\section*{Kubo--Anderson relaxation function for Gaussian--Markov modulation}

\subsection*{1. Premises and conventions}

Spins whose precession frequencies fluctuate lose their common phase, and their summed transverse magnetisation decays. The relaxation function $G(t)$ is the normalised amplitude of this decay in the frame that rotates at the mean precession frequency. We derive it from five premises.

\begin{description}
\item[P1.] Each spin $1/2$, of gyromagnetic ratio $\gamma$, sees a field $B_0+b(t)$ along $z$. The part $b(t)$ is a classical random function of time that the state of the spin does not affect. No other interaction acts on the spin for $t>0$.
\item[P2.] At $t=0$ a pulse gives every spin the same transverse polarisation, whatever its $b(t)$. The signal is the average over all realisations of $b(t)$, written $\langle\cdots\rangle$.
\item[P3.] The process $b(t)$ is stationary, with zero mean, a finite nonzero variance and a continuous correlation function.
\item[P4.] The process is Gaussian: its values at any finite set of times have a joint normal distribution.
\item[P5.] The process is Markovian: given its present value, its future is independent of its past.
\end{description}

Spin operators are dimensionless. We use the signed angular frequencies $\omega_0=-\gamma B_0$ and $\delta\omega(t)=-\gamma b(t)$, and define
\begin{equation}
C(t)=\langle\delta\omega(t'+t)\,\delta\omega(t')\rangle ,\qquad D^2=C(0).
\label{eq:corr}
\end{equation}
By P3, $C$ does not depend on $t'$ and is even in $t$. The root-mean-square frequency shift $D>0$ is an angular frequency. Full line widths at half maximum, written $\Gamma$, are ordinary frequencies, that is, angular widths divided by $2\pi$. The argument of $G$ is $t\ge0$.

\subsection*{2. From the Hamiltonian to an average over phases}

By P1 the Hamiltonian of one spin is
\begin{equation}
H(t)=\hbar\,[\omega_0+\delta\omega(t)]\,I_z .
\end{equation}
Let $\varrho$ be the density operator of that spin, and let $m=\mathrm{Tr}(\varrho I_+)$ with $I_+=I_x+iI_y$ be its complex transverse polarisation. The von Neumann equation $i\hbar\dot\varrho=[H,\varrho]$, the cyclic property of the trace and the commutator $[I_z,I_+]=I_+$ give
\begin{equation}
\frac{dm}{dt}=\frac{i}{\hbar}\,\mathrm{Tr}\bigl(\varrho\,[H,I_+]\bigr)
=i\,[\omega_0+\delta\omega(t)]\,m .
\end{equation}
For each realisation this is a linear scalar equation, with the solution
\begin{equation}
m(t)=m(0)\,e^{i\omega_0t}\,e^{i\phi(t)},\qquad
\phi(t)=\int_0^t\delta\omega(t')\,dt' .
\end{equation}
The modulus of $m$ stays constant, so the decay of the signal comes from the spread of the phase $\phi$ among the spins. By P2, $m(0)$ can be taken out of the average. Removing it and the factor $e^{i\omega_0t}$ leaves
\begin{equation}
G(t)=\bigl\langle e^{i\phi(t)}\bigr\rangle ,\qquad G(0)=1 .
\label{eq:Gdef}
\end{equation}

\subsection*{3. The correlation function is exponential}

Premises P3 to P5 fix the form of $C(t)$. Write $r(t)=C(t)/D^2$, take $t,s\ge0$, and split the later frequency into a part proportional to the earlier one and a remainder $\xi$:
\begin{equation}
\delta\omega(t+s)=r(s)\,\delta\omega(t)+\xi .
\end{equation}
The remainder has zero mean, and $\langle\xi\,\delta\omega(t)\rangle=C(s)-r(s)D^2=0$. By P4, $\xi$ and $\delta\omega(t)$ are jointly normal, and uncorrelated jointly normal variables are independent. The mean of $\delta\omega(t+s)$ at a given value of $\delta\omega(t)$ is therefore $r(s)\,\delta\omega(t)$. By P5 this conditional mean does not change when the earlier value $\delta\omega(0)$ is given as well. Averaging first over the latest value and then over the other two, we find
\begin{equation}
C(t+s)=r(s)\,\langle\delta\omega(t)\,\delta\omega(0)\rangle ,
\qquad\text{or}\qquad r(t+s)=r(t)\,r(s).
\end{equation}

This relation gives $r(t)=r(t/2)^2\ge0$. A zero of $r$ at some time $t_0$ would force zeros at $t_0/2$, $t_0/4$ and so on, which contradicts continuity and $r(0)=1$. Hence $r$ is positive, and $\ln r$ is a continuous additive function of $t$. Such a function is linear. Its slope cannot be positive, because $|r|\le1$ by the Cauchy--Schwarz inequality. Calling the slope $-1/\tau_c$ and using the evenness of $C$, we obtain
\begin{equation}
C(t)=D^2e^{-|t|/\tau_c}.
\label{eq:expcorr}
\end{equation}
The correlation time $\tau_c$ is the area under $r(t)$ for $t\ge0$. We take it finite; zero slope, which describes frozen frequencies, is recovered below as the limit $\tau_c\to\infty$.

\subsection*{4. The cumulant expansion closes at second order}

The cumulants $c_n$ of a random variable $X$ are defined through its characteristic function $\chi$:
\begin{equation}
\chi(\lambda)=\langle e^{i\lambda X}\rangle ,\qquad
\ln\chi(\lambda)=\sum_{n=1}^{\infty}\frac{(i\lambda)^n}{n!}\,c_n .
\label{eq:cum}
\end{equation}
Let $X$ be normal with zero mean and variance $v$. Its density $p(X)\propto e^{-X^2/2v}$ obeys $Xp=-v\,dp/dX$. Differentiating under the integral and integrating by parts, with boundary terms that vanish together with $p$, gives
\begin{equation}
\frac{d\chi}{d\lambda}=i\int Xp\,e^{i\lambda X}dX
=-iv\int\frac{dp}{dX}\,e^{i\lambda X}dX=-\lambda v\,\chi .
\end{equation}
With $\chi(0)=1$ the solution is
\begin{equation}
\chi(\lambda)=e^{-\lambda^2v/2}.
\label{eq:chi}
\end{equation}

To apply this to the phase, divide the interval from $0$ to $t$ into $N$ equal steps and form the sum
\begin{equation}
\phi_N=\frac tN\sum_{j=1}^{N}\delta\omega(t_j),\qquad t_j=\frac{jt}{N}.
\end{equation}
A linear combination of jointly normal variables is normal, so by P4 Eq.~\eqref{eq:chi} holds for $\phi_N$. Its mean is zero, and by Eq.~\eqref{eq:corr} its variance is $(t/N)^2\sum_{j,k}C(t_j-t_k)$. This is a Riemann sum of a continuous function, and as $N\to\infty$ it tends to
\begin{equation}
\sigma^2(t)=\int_0^t dt_1\int_0^t dt_2\;C(t_1-t_2).
\label{eq:var}
\end{equation}
The mixed average $\langle\phi_N\phi_M\rangle$ is a Riemann sum of the same integral. Thus $\langle(\phi_N-\phi_M)^2\rangle$ tends to $\sigma^2-2\sigma^2+\sigma^2=0$, and the sums converge in mean square to the integral $\phi$. Since $|e^{i\lambda\phi}-e^{i\lambda\phi_N}|\le|\lambda|\,|\phi-\phi_N|$ for real $\lambda$, their characteristic functions converge too:
\begin{equation}
\ln\langle e^{i\lambda\phi}\rangle=-\tfrac12\lambda^2\sigma^2(t).
\end{equation}
Comparison with Eq.~\eqref{eq:cum} shows that $c_2=\sigma^2$ and that every other cumulant of the phase is zero. No assumption on the size of the phase has entered. Setting $\lambda=1$, we have from Eq.~\eqref{eq:Gdef}
\begin{equation}
G(t)=e^{-\sigma^2(t)/2},
\label{eq:Gsigma}
\end{equation}
which is real and positive.

\subsection*{5. The variance of the phase and the result}

The integrand of Eq.~\eqref{eq:var} is symmetric under exchange of $t_1$ and $t_2$, so the integral over the square is twice that over the triangle $t_2<t_1$. In the triangle, replace $t_2$ by the lag $\tau=t_1-t_2$. At fixed $\tau$ the variable $t_1$ runs from $\tau$ to $t$ and contributes a factor $t-\tau$:
\begin{equation}
\frac{\sigma^2(t)}{2}=\int_0^t dt_1\int_0^{t_1}d\tau\;C(\tau)
=\int_0^t(t-\tau)\,C(\tau)\,d\tau .
\label{eq:single}
\end{equation}
Insert Eq.~\eqref{eq:expcorr} and write $x=t/\tau_c$. The two integrals needed, the second done by parts, are
\begin{equation}
\int_0^t e^{-\tau/\tau_c}d\tau=\tau_c\,(1-e^{-x}),\qquad
\int_0^t\tau\,e^{-\tau/\tau_c}d\tau=\tau_c^2\,[1-(1+x)e^{-x}].
\end{equation}
Multiply the first by $t=x\tau_c$ and subtract the second. The terms in $xe^{-x}$ cancel, leaving $\sigma^2/2=D^2\tau_c^2\,(e^{-x}-1+x)$. Equation~\eqref{eq:Gsigma} then becomes the Kubo--Anderson relaxation function
\begin{equation}
\boxed{\,G(t)=\exp\left\{-D^2\tau_c^2\left[e^{-t/\tau_c}-1+\frac{t}{\tau_c}\right]\right\}}
\label{eq:KA}
\end{equation}
It holds under P1 to P5 for all $t\ge0$ and all positive $D$ and $\tau_c$. In dimensionless form,
\begin{equation}
G=e^{-\kappa^2g(x)},\qquad g(x)=e^{-x}-1+x,\qquad \kappa=D\tau_c .
\label{eq:scaled}
\end{equation}
The single parameter $\kappa$ sets the shape of the decay. It is the phase that a constant shift $D$ would build up in one correlation time.

The instantaneous decay rate follows by differentiation:
\begin{equation}
-\frac{d\ln G}{dt}=D^2\tau_c\,\bigl(1-e^{-t/\tau_c}\bigr).
\label{eq:rate}
\end{equation}
It starts from zero with slope $D^2$ and rises towards the constant $D^2\tau_c$, so $G$ falls monotonically from one to zero. At fixed $D$ and $t$, the last integrand in Eq.~\eqref{eq:single} grows with $\tau_c$. A shorter correlation time therefore gives a larger $G$ at every $t>0$: faster modulation slows the decay.

\subsection*{6. Slow and fast modulation}

\paragraph{Slow modulation.} The function $g$ has $g(0)=g'(0)=0$ and $g''(x)=e^{-x}$. For $x\ge0$ we have $1-x\le e^{-x}\le1$, and integrating these inequalities twice from zero gives
\begin{equation}
\frac{x^2}{2}-\frac{x^3}{6}\le g(x)\le\frac{x^2}{2}.
\end{equation}
Multiply by $-\kappa^2$, use $\kappa x=Dt$, and exponentiate:
\begin{equation}
1\le\frac{G(t)}{e^{-D^2t^2/2}}\le\exp\left[\frac{(Dt)^3}{6\kappa}\right].
\label{eq:slow}
\end{equation}
As $\kappa\to\infty$ at fixed $Dt$, the upper bound tends to one, so
\begin{equation}
G(t)\to e^{-D^2t^2/2}\qquad(D\tau_c\gg1).
\label{eq:gauss}
\end{equation}
This is Eq.~\eqref{eq:chi} with $\lambda=t$ and $v=D^2$, the signal of spins with constant, normally distributed frequency shifts. The correlation time has dropped out.

\paragraph{Fast modulation.} Define the transverse relaxation time by the limiting rate in Eq.~\eqref{eq:rate},
\begin{equation}
\frac1{T_2}=D^2\tau_c ,
\label{eq:T2}
\end{equation}
so that $\kappa^2x=t/T_2$. Equation~\eqref{eq:KA} factorises as
\begin{equation}
G(t)=e^{-t/T_2}\exp\bigl[\kappa^2(1-e^{-x})\bigr].
\label{eq:factor}
\end{equation}
Because $0\le1-e^{-x}\le1$, at all times
\begin{equation}
1\le\frac{G(t)}{e^{-t/T_2}}\le e^{\kappa^2}.
\label{eq:fast}
\end{equation}
The upper bound tends to one as $\kappa\to0$, and so
\begin{equation}
G(t)\to e^{-t/T_2}\qquad(D\tau_c\ll1).
\end{equation}
In this limit the decay extends over $T_2/\tau_c=1/\kappa^2$ correlation times, and for $t\gg\tau_c$ the variance of the phase grows linearly, with slope $2/T_2$.

\subsection*{7. The line shape}

With $\omega$ the angular frequency offset from $\omega_0$, define the absorption line shape as
\begin{equation}
S(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty G(t)\,e^{-i\omega t}dt
=\frac1\pi\int_0^\infty G(t)\cos\omega t\,dt .
\label{eq:S}
\end{equation}
The integral converges by Eq.~\eqref{eq:fast}, and $S$ is even in $\omega$. If $S$ falls to half of $S(0)$ at $\omega=\pm\omega_{1/2}$, the full width is $\Gamma=\omega_{1/2}/\pi$.

\paragraph{The limiting shapes.} The transform of the Gaussian decay follows from Eq.~\eqref{eq:chi} with $X=t$, $v=1/D^2$ and $\lambda=\omega$:
\begin{equation}
S_G(\omega)=\frac{e^{-\omega^2/2D^2}}{\sqrt{2\pi}\,D},\qquad
\Gamma_G=\frac{\sqrt{2\ln2}\,D}{\pi}.
\label{eq:SG}
\end{equation}
At fixed $D$, every $G$ with $\kappa\ge1$ lies below the integrable one with $\kappa=1$, by Section~5. The dominated convergence theorem then turns Eq.~\eqref{eq:gauss} into $S\to S_G$ as $\kappa\to\infty$.

For the exponential decay the complex integral in Eq.~\eqref{eq:S} equals $1/(T_2^{-1}+i\omega)$, and its real part gives a Lorentzian:
\begin{equation}
S_L(\omega)=\frac1\pi\,\frac{T_2}{1+\omega^2T_2^2},\qquad
\Gamma_L=\frac{1}{\pi T_2}=\frac{D^2\tau_c}{\pi}.
\label{eq:SL}
\end{equation}
By Eq.~\eqref{eq:fast}, the difference $G-e^{-t/T_2}$ lies between zero and $(e^{\kappa^2}-1)e^{-t/T_2}$. Inserting this in Eq.~\eqref{eq:S} and using $|\cos\omega t|\le1$, we find
\begin{equation}
|S(\omega)-S_L(\omega)|\le\bigl(e^{\kappa^2}-1\bigr)\,S_L(0).
\label{eq:bound}
\end{equation}
For $\kappa\ll1$ the line is thus Lorentzian, and it is narrower than the static line by the factor $\Gamma_L/\Gamma_G=\kappa/\sqrt{2\ln2}$. This is motional narrowing.

\paragraph{Any modulation rate.} Expanding $\exp(-\kappa^2e^{-x})$ in Eq.~\eqref{eq:factor} as a power series gives a sum of exponentials,
\begin{equation}
G(t)=e^{\kappa^2}\sum_{n=0}^\infty\frac{(-\kappa^2)^n}{n!}\,e^{-(\kappa^2+n)t/\tau_c}.
\end{equation}
The absolute values of the terms sum to at most $e^{2\kappa^2}e^{-t/T_2}$, which is integrable. We may therefore transform term by term:
\begin{equation}
S(\omega)=\frac{\tau_c\,e^{\kappa^2}}{\pi}\sum_{n=0}^\infty\frac{(-\kappa^2)^n}{n!}\,
\frac{\kappa^2+n}{(\kappa^2+n)^2+\omega^2\tau_c^2}.
\end{equation}
The line is a sum of concentric Lorentzians with angular half widths $1/T_2+n/\tau_c$. Their weights alternate in sign and add up to one. As $\kappa\to0$ the weight of the term $n=0$ tends to one and the others tend to zero.

\paragraph{Wings and second moment.} Since $g(x)=x^2/2-x^3/6+O(x^4)$, the decay begins as
\begin{equation}
G(t)=1-\frac{D^2t^2}{2}+\frac{D^2t^3}{6\tau_c}+O(t^4).
\end{equation}
The derivatives at $t=0$, taken from the right, are $G'(0)=0$, $G''(0)=-D^2$ and $G'''(0)=D^2/\tau_c$. Each derivative of $G$ is $G$ times a polynomial in $e^{-x}$, so it is integrable and vanishes at infinity. Four integrations by parts give
\begin{equation}
\int_0^\infty Ge^{-i\omega t}dt=\sum_{n=0}^{3}\frac{G^{(n)}(0)}{(i\omega)^{n+1}}
+\frac1{\omega^4}\int_0^\infty G^{(4)}e^{-i\omega t}dt .
\end{equation}
The terms $n=0$ and $n=2$ are imaginary, the term $n=1$ is zero, and the last integral tends to zero at large $|\omega|$ by the Riemann--Lebesgue lemma. Hence
\begin{equation}
S(\omega)\sim\frac{D^2}{\pi\tau_c\,\omega^4}\qquad(|\omega|\to\infty).
\end{equation}
Both $S$ and $\omega^2S$ are therefore integrable, and the inverse transform $G(t)=\int S(\omega)\cos\omega t\,d\omega$ may be differentiated twice under the integral. At $t=0$ this yields
\begin{equation}
\int_{-\infty}^{\infty}S\,d\omega=1,\qquad
\int_{-\infty}^{\infty}\omega^2S\,d\omega=D^2 .
\label{eq:moments}
\end{equation}
The second moment is independent of $\tau_c$, although the line narrows. The Lorentzian $S_L$ has a divergent second moment. This is consistent with Eq.~\eqref{eq:bound}, which limits the error relative to the peak height, while in the far wings $S/S_L\sim1/(\omega\tau_c)^2$.

\subsection*{8. The decay time at any modulation rate}

Define $t_e$ by $G(t_e)=1/e$; it is unique because $G$ is monotonic. With $x_e=t_e/\tau_c$, Eq.~\eqref{eq:scaled} requires
\begin{equation}
\kappa^2g(x_e)=1,\qquad\text{or}\qquad x_e+e^{-x_e}=1+\kappa^{-2}.
\label{eq:xe}
\end{equation}
Put $q=x_e-1-\kappa^{-2}$. Then $q=-e^{-x_e}$, so $qe^q=-e^{-1-\kappa^{-2}}$ with $-1<q<0$. The solution in this interval is given by the principal branch $W_0$ of the Lambert function, the inverse of $qe^q$ for $q\ge-1$:
\begin{equation}
t_e=\tau_c\left[1+\kappa^{-2}+W_0\bigl(-e^{-1-\kappa^{-2}}\bigr)\right].
\label{eq:te}
\end{equation}
Equations~\eqref{eq:slow} and \eqref{eq:fast}, evaluated at $t_e$, give
\begin{equation}
\max\bigl(\sqrt2/D,\;T_2\bigr)\le t_e\le T_2+\tau_c .
\label{eq:tebounds}
\end{equation}

To find how $t_e$ responds to $\tau_c$ at fixed $D$, take the logarithmic differential of the first form of Eq.~\eqref{eq:xe}:
\begin{equation}
2\,d\ln\tau_c+\frac{x_e\,g'(x_e)}{g(x_e)}\,d\ln x_e=0 .
\end{equation}
Since $d\ln t_e=d\ln\tau_c+d\ln x_e$, $g(x_e)=\kappa^{-2}$ and $g'(x)=1-e^{-x}$,
\begin{equation}
\eta\equiv-\frac{d\ln t_e}{d\ln\tau_c}=\frac{2}{\kappa^2x_e\,(1-e^{-x_e})}-1 .
\label{eq:eta}
\end{equation}
For slow modulation $x_e\to0$ and $\kappa^2x_e^2\to2$, so $\eta\to0$. For fast modulation $x_e\to\infty$ and $\kappa^2x_e\to1$, so $\eta\to1$.

\subsection*{9. Illustration: protons diffusing in a model metal hydride}

Take a model of a hydrogen-loaded contact metal, a hydride in which protons hop between interstitial sites. We represent the field of the surrounding nuclei at a moving proton by a function $b(t)$ that obeys P1 to P5. We assume a temperature-independent $D=10^{5}\ \mathrm{s^{-1}}$ and a thermally activated correlation time,
\begin{equation}
\tau_c=\tau_0\exp\bigl(E_a/k_BT\bigr),
\label{eq:arr}
\end{equation}
with the assumed values $\tau_0=0.1$~ps and $E_a=0.5$~eV. Here $T$ is the temperature and $k_B$ the Boltzmann constant. All results below belong to this model and to no particular hydride.

For frozen protons, Eq.~\eqref{eq:SG} gives $\Gamma_G=37.5$~kHz, and the decay time is $\sqrt2/D=14.1\ \mu$s. Setting $\kappa=1$ in Eq.~\eqref{eq:arr} locates the change from slow to fast modulation at
\begin{equation}
T^*=\frac{E_a}{k_B\ln[1/(D\tau_0)]}=315\ \mathrm{K}.
\end{equation}

At each temperature, Eq.~\eqref{eq:arr} gives $\tau_c$ and $\kappa$, and Eq.~\eqref{eq:te} gives $t_e$. For the width, put $y=t/t_e$ and $w=\omega_{1/2}t_e$ in Eq.~\eqref{eq:S}. The half-maximum condition becomes
\begin{equation}
\int_0^\infty e^{-\kappa^2g(x_ey)}\left(\cos wy-\tfrac12\right)dy=0,\qquad
\Gamma=\frac{w}{\pi t_e},
\end{equation}
which we solve numerically for $w$. As $g$ is convex and $g(0)=0$, we have $\kappa^2g(x_ey)\ge y$ for $y\ge1$. Ending the integral at $y_m=30$ thus changes it by at most $\tfrac32e^{-y_m}$.

The local slope of an Arrhenius plot of the decay rate $1/t_e$ defines an apparent activation energy. By the chain rule and Eqs.~\eqref{eq:eta} and \eqref{eq:arr},
\begin{equation}
E_{\mathrm{app}}=\frac{d\ln(1/t_e)}{d(1/k_BT)}=\eta\,E_a .
\end{equation}

\begin{center}
\begin{tabular}{ccccccc}
\hline
$T$ (K) & $\tau_c$ ($\mu$s) & $\kappa$ & $t_e$ ($\mu$s) & $\Gamma$ (kHz) & $\Gamma_L$ (kHz) & $E_{\mathrm{app}}$ (eV)\\
\hline
280 & 99.9 & 9.99 & 14.5 & 36.2 & 318 & 0.0121\\
320 & 7.49 & 0.749 & 20.3 & 20.8 & 23.9 & 0.203\\
360 & 0.999 & 0.0999 & 101 & 3.18 & 3.18 & 0.490\\
\hline
\end{tabular}
\end{center}

At 280~K the modulation is slow. The width lies 3.5\% below $\Gamma_G$, and the apparent activation energy is less than a tenth of $E_a$.

At 320~K, close to $T^*$, both limiting formulas overestimate the width: $\Gamma_G$ by 81\% and $\Gamma_L$ by 15\%. The decay time lies between $T_2=13.3\ \mu$s and $T_2+\tau_c=20.8\ \mu$s, as Eq.~\eqref{eq:tebounds} requires.

At 360~K the modulation is fast, and Eq.~\eqref{eq:T2} gives $T_2=100\ \mu$s. By Eq.~\eqref{eq:bound} the line differs from the Lorentzian by at most 1.00\% of the Lorentzian peak height. Its width agrees with Eq.~\eqref{eq:SL} to better than one part in a thousand, and $E_{\mathrm{app}}$ reaches 98\% of $E_a$. Between 280~K and 360~K the line narrows by a factor of 11.4, while its second moment stays at $D^2$ by Eq.~\eqref{eq:moments}.

The decay time $t_e$ of Eq.~\eqref{eq:te} is plotted against temperature together with the bounds of Eq.~\eqref{eq:tebounds}, for $D=10^{5}\ \mathrm{s^{-1}}$, $\tau_0=0.1$~ps and $E_a=0.5$~eV. Well below $T^*=315$~K it stays near the frozen-proton value $\sqrt2/D=14.1\ \mu$s, almost independent of $\tau_c$. Above $T^*$ the bounds $T_2$ and $T_2+\tau_c$ close in on it, and it rises with $T_2=1/(D^2\tau_c)$ as faster hopping slows the decay.

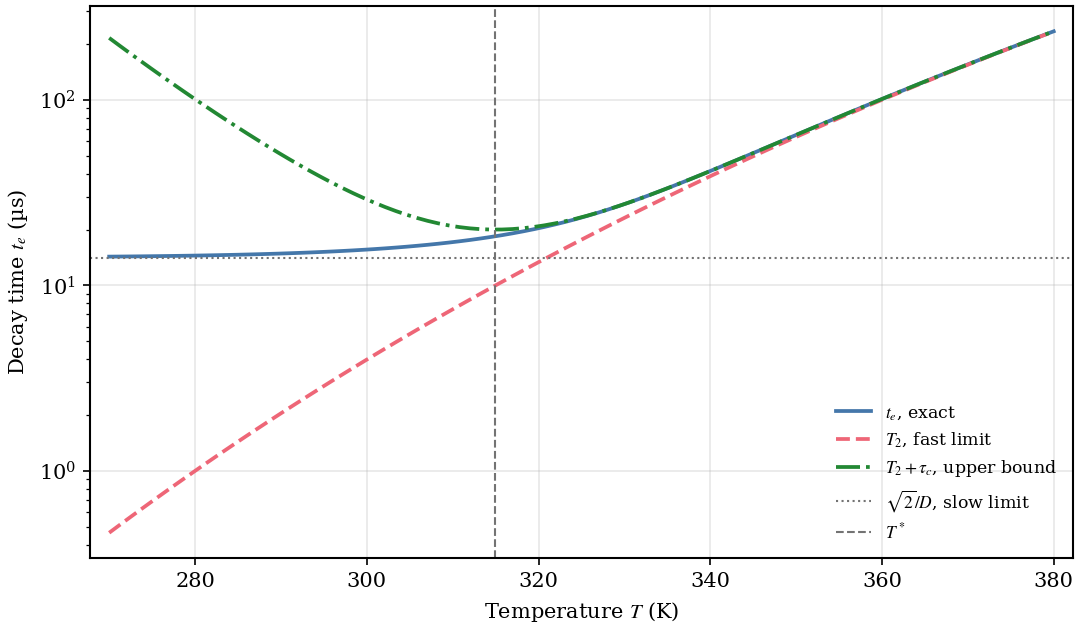

